## Problem

A machine-learned potential writes the energy as a sum of local atomic energies,

$$E=\sum_i E_i(\{\mathbf r_{ij}\}),\qquad \mathbf r_{ij}=\mathbf r_j-\mathbf r_i ,$$

where $j\ne i$ runs over the neighbours with $r_{ij}<r_c$. Each $E_i$ is twice continuously differentiable, also when a neighbour crosses the cutoff, and is unchanged by a common rotation of its vectors. There is no external field.

An isolated water molecule lies in the $xy$ plane. Oxygen (atom 0) is at the origin. The hydrogens (atoms 1 and 2) are at $r_1\mathbf n_1$ and $r_2\mathbf n_2$, with $\mathbf n_1=(1,0,0)$, $\mathbf n_2=(\cos\theta,\sin\theta,0)$, $r_1$ = 1.00 Å, $r_2$ = 0.90 Å and $\theta$ = 110°. The descriptors are

$$G_i=\sum_j f(r_{ij}),\qquad A=f(r_{01})f(r_{02})\cos\theta ,$$

with $f(r)=(1-r^2/r_c^2)^3$ for $r<r_c$ and $f=0$ otherwise. They feed one neuron per atom:

$$E_0=\varepsilon_{\rm O}\tanh(G_0+wA),\qquad E_j=-\varepsilon_{\rm H}\tanh(uG_j)\quad(j=1,2).$$

The assumed parameters are $r_c$ = 1.5 Å, $\varepsilon_{\rm O}$ = 4 eV, $\varepsilon_{\rm H}$ = 1 eV, $w$ = 4 and $u$ = 5. All numerical results belong to this model.

**(a)** Derive the forces and the virial for general $E_i$. Show that the net force and torque vanish and that the virial is symmetric.

**(b)** Compute the three forces.

**(c)** Check the net force and torque, and compute the virial.

**(d)** Find the range of the force constants and compute $\partial^2E/\partial z_1\partial z_2$.

## Solution

### (a) General formulas

Define $\mathbf g_{ij}=\partial E_i/\partial\mathbf r_{ij}$, which is zero outside the cutoff. Moving atom $k$ by $\delta\mathbf r$ changes each $\mathbf r_{kj}$ by $-\delta\mathbf r$ and each $\mathbf r_{jk}$ by $+\delta\mathbf r$. The chain rule gives

$$\boxed{\mathbf F_k=-\frac{\partial E}{\partial\mathbf r_k}=\sum_{j\ne k}(\mathbf g_{kj}-\mathbf g_{jk})}\tag{1}$$

In the sum over $k$, every $\mathbf g_{ij}$ appears once with each sign, so $\sum_k\mathbf F_k=0$. This expresses translation invariance: $E$ depends on differences of positions.

A homogeneous deformation $\eta$ changes the Cartesian components by $\delta r_{ij,b}=\sum_a r_{ij,a}\eta_{ab}$. Hence

$$S_{ab}\equiv\left.\frac{\partial E}{\partial\eta_{ab}}\right|_{\eta=0}=\sum_i\sum_j r_{ij,a}\,g_{ij,b}.\tag{2}$$

For a periodic cell of volume $V$, with $i$ in the cell and $j$ including periodic images, the stress is $\sigma_{ab}=S_{ab}/V$, tension counted positive. An isolated molecule has no cell volume, so we use the virial $W$. Inserting (1) and relabelling the indices gives

$$\boxed{W_{ab}\equiv\sum_k r_{k,a}F_{k,b}=\sum_i\sum_j(r_{i,a}-r_{j,a})\,g_{ij,b}=-S_{ab}}\tag{3}$$

An infinitesimal rotation gives $\delta\mathbf r_{ij}=\delta\boldsymbol\varphi\times\mathbf r_{ij}$, and therefore

$$\delta E_i=\delta\boldsymbol\varphi\cdot\sum_j\mathbf r_{ij}\times\mathbf g_{ij}=0 .$$

Since $\delta\boldsymbol\varphi$ is arbitrary, $\sum_j\mathbf r_{ij}\times\mathbf g_{ij}=0$ for each $i$. Summed over $i$, its components are the differences $S_{ab}-S_{ba}$, so $S$, $\sigma$ and $W$ are symmetric. The net torque has the components $W_{ab}-W_{ba}$ and vanishes too.

### (b) Forces

The H–H distance is $(r_1^2+r_2^2-2r_1r_2\cos\theta)^{1/2}$ = 1.557 Å, which exceeds $r_c$. Each hydrogen thus has oxygen as its single neighbour. Write $f_j=f(r_j)$ and $c=\cos\theta=\mathbf n_1\cdot\mathbf n_2$. The input of the oxygen neuron is

$s=f_1+f_2+wf_1f_2c$ = 0.3721.

The required derivatives are

$$f_j'=-\frac{6r_j}{r_c^2}\left(1-\frac{r_j^2}{r_c^2}\right)^2,\qquad Q_j=\frac{dE_j}{dG_j}=-\frac{u\,\varepsilon_{\rm H}}{\cosh^2(uf_j)},$$

together with

- $P=dE_0/ds=\varepsilon_{\rm O}/\cosh^2s$ = 3.494 eV,
- $B=\partial E/\partial c=Pwf_1f_2$ = 0.6281 eV.

| $j$ | $f_j$ | $f_j'$ (Å⁻¹) | $Q_j$ (eV) |
|---|---|---|---|
| 1 | 0.1715 | −0.8230 | −2.586 |
| 2 | 0.2621 | −0.9830 | −1.264 |

Let $l$ denote the hydrogen other than $j$. With $\partial r_j/\partial\mathbf r_{0j}=\mathbf n_j$, $\partial c/\partial\mathbf r_{0j}=(\mathbf n_l-c\,\mathbf n_j)/r_j$ and $\mathbf r_{j0}=-r_j\mathbf n_j$,

$$\mathbf g_{0j}=Pf_j'(1+wf_lc)\,\mathbf n_j+\frac{B}{r_j}(\mathbf n_l-c\,\mathbf n_j),\qquad \mathbf g_{j0}=-Q_jf_j'\,\mathbf n_j .$$

Equation (1) gives $\mathbf F_j=\mathbf g_{j0}-\mathbf g_{0j}$ for the hydrogens and $\mathbf F_0=\mathbf g_{01}-\mathbf g_{10}+\mathbf g_{02}-\mathbf g_{20}$ for oxygen. All $z$ components are zero.

| Vector | $x$ (eV/Å) | $y$ (eV/Å) |
|---|---|---|
| $\mathbf g_{01}$ | -1.844 | 0.590 |
| $\mathbf g_{10}$ | -2.128 | 0 |
| $\mathbf g_{02}$ | 1.515 | -2.246 |
| $\mathbf g_{20}$ | 0.425 | -1.167 |
| $\mathbf F_0$ | 1.374 | -0.488 |
| $\mathbf F_1$ | -0.284 | -0.590 |
| $\mathbf F_2$ | -1.090 | 1.079 |

### (c) Net force, torque and virial

The hydrogen forces add to (-1.374, 0.488) eV/Å, which is $-\mathbf F_0$. **The net force is zero**, so the net torque is independent of the origin.

Take torques about oxygen. Atom 2 has $x_2$ = -0.3078 Å and $y_2$ = 0.8457 Å, so

- $\tau_{1z}=r_1F_{1y}$ = -0.590 eV,
- $\tau_{2z}=x_2F_{2y}-y_2F_{2x}$ = 0.590 eV.

These equal $-B\sin\theta$ and $+B\sin\theta$. The force on each hydrogen has a component perpendicular to its bond, but **the net torque is zero**.

Because $\mathbf r_{j0}=-\mathbf r_{0j}$, equations (2) and (3) give $W_{ab}=-\sum_{j=1,2}r_{0j,a}(g_{0j,b}-g_{j0,b})$:

- $W_{xx}=r_1F_{1x}+x_2F_{2x}$ = 0.052 eV,
- $W_{yy}=y_2F_{2y}$ = 0.912 eV,
- $W_{xy}=r_1F_{1y}+x_2F_{2y}$ = -0.922 eV,
- $W_{yx}=y_2F_{2x}$ = -0.922 eV.

Components with a $z$ index vanish, and $W_{xy}=W_{yx}$, as (a) requires.

### (d) Force constants

For $E_i$ to contribute to $\partial^2E/\partial r_{k,a}\partial r_{m,b}$, each of the atoms $k$ and $m$ must be atom $i$ or one of its neighbours. The triangle inequality then gives $r_{km}\le r_{ik}+r_{im}<2r_c$. **Force constants therefore vanish for $r_{km}\ge2r_c$.**

Displace the hydrogens out of the plane by $z_1$ and $z_2$. The bond lengths become $(r_j^2+z_j^2)^{1/2}$, and the cosine of the bond angle becomes

$$\frac{r_1r_2c+z_1z_2}{\sqrt{(r_1^2+z_1^2)(r_2^2+z_2^2)}} .$$

At $z_1=z_2=0$ the first derivatives of all three quantities vanish. The mixed second derivative is zero for the bond lengths and $1/(r_1r_2)$ for the cosine. Thus

$$\boxed{\frac{\partial^2E}{\partial z_1\partial z_2}=\frac{B}{r_1r_2}}$$

which is **0.698 eV/Å²**. The hydrogens are coupled through $E_0$ although they lie outside each other's cutoff. Since $B=Pwf_1f_2>0$ when both bonds are shorter than $r_c$ and the H–H distance exceeds $r_c$, letting $\theta\to\pi$ and $r_1,r_2\to r_c$ gives a nonzero coupling at H–H distances arbitrarily close to $2r_c$.

The coupling $B/(r_1r_2)$ is plotted against the H–H distance, from $r_c$ = 1.5 Å upward, for molecules with equal bonds stretched at three fixed angles; the point marks the molecule of the problem, whose bonds differ slightly. Each curve falls smoothly to zero at $r_{12}=2r_c\sin(\theta/2)$, where the bonds reach the cutoff. Only the linear molecule attains the full range $2r_c$, and its coupling is already very small well before that distance.

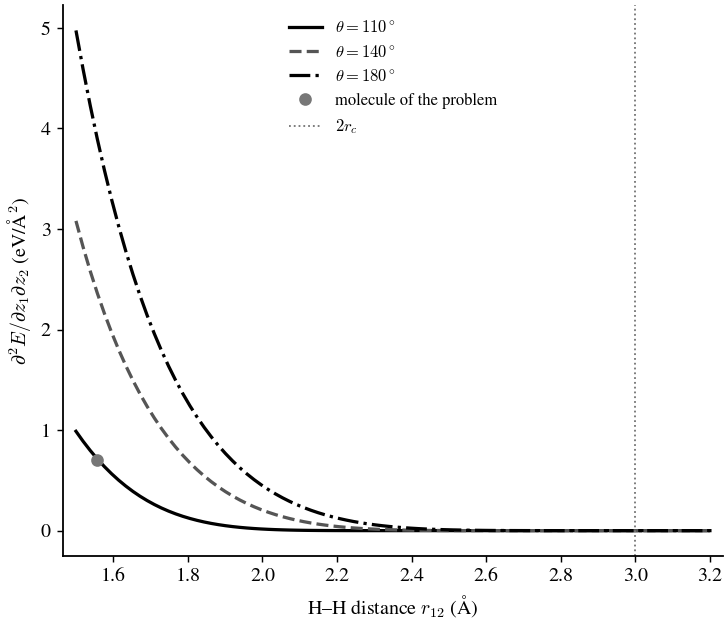

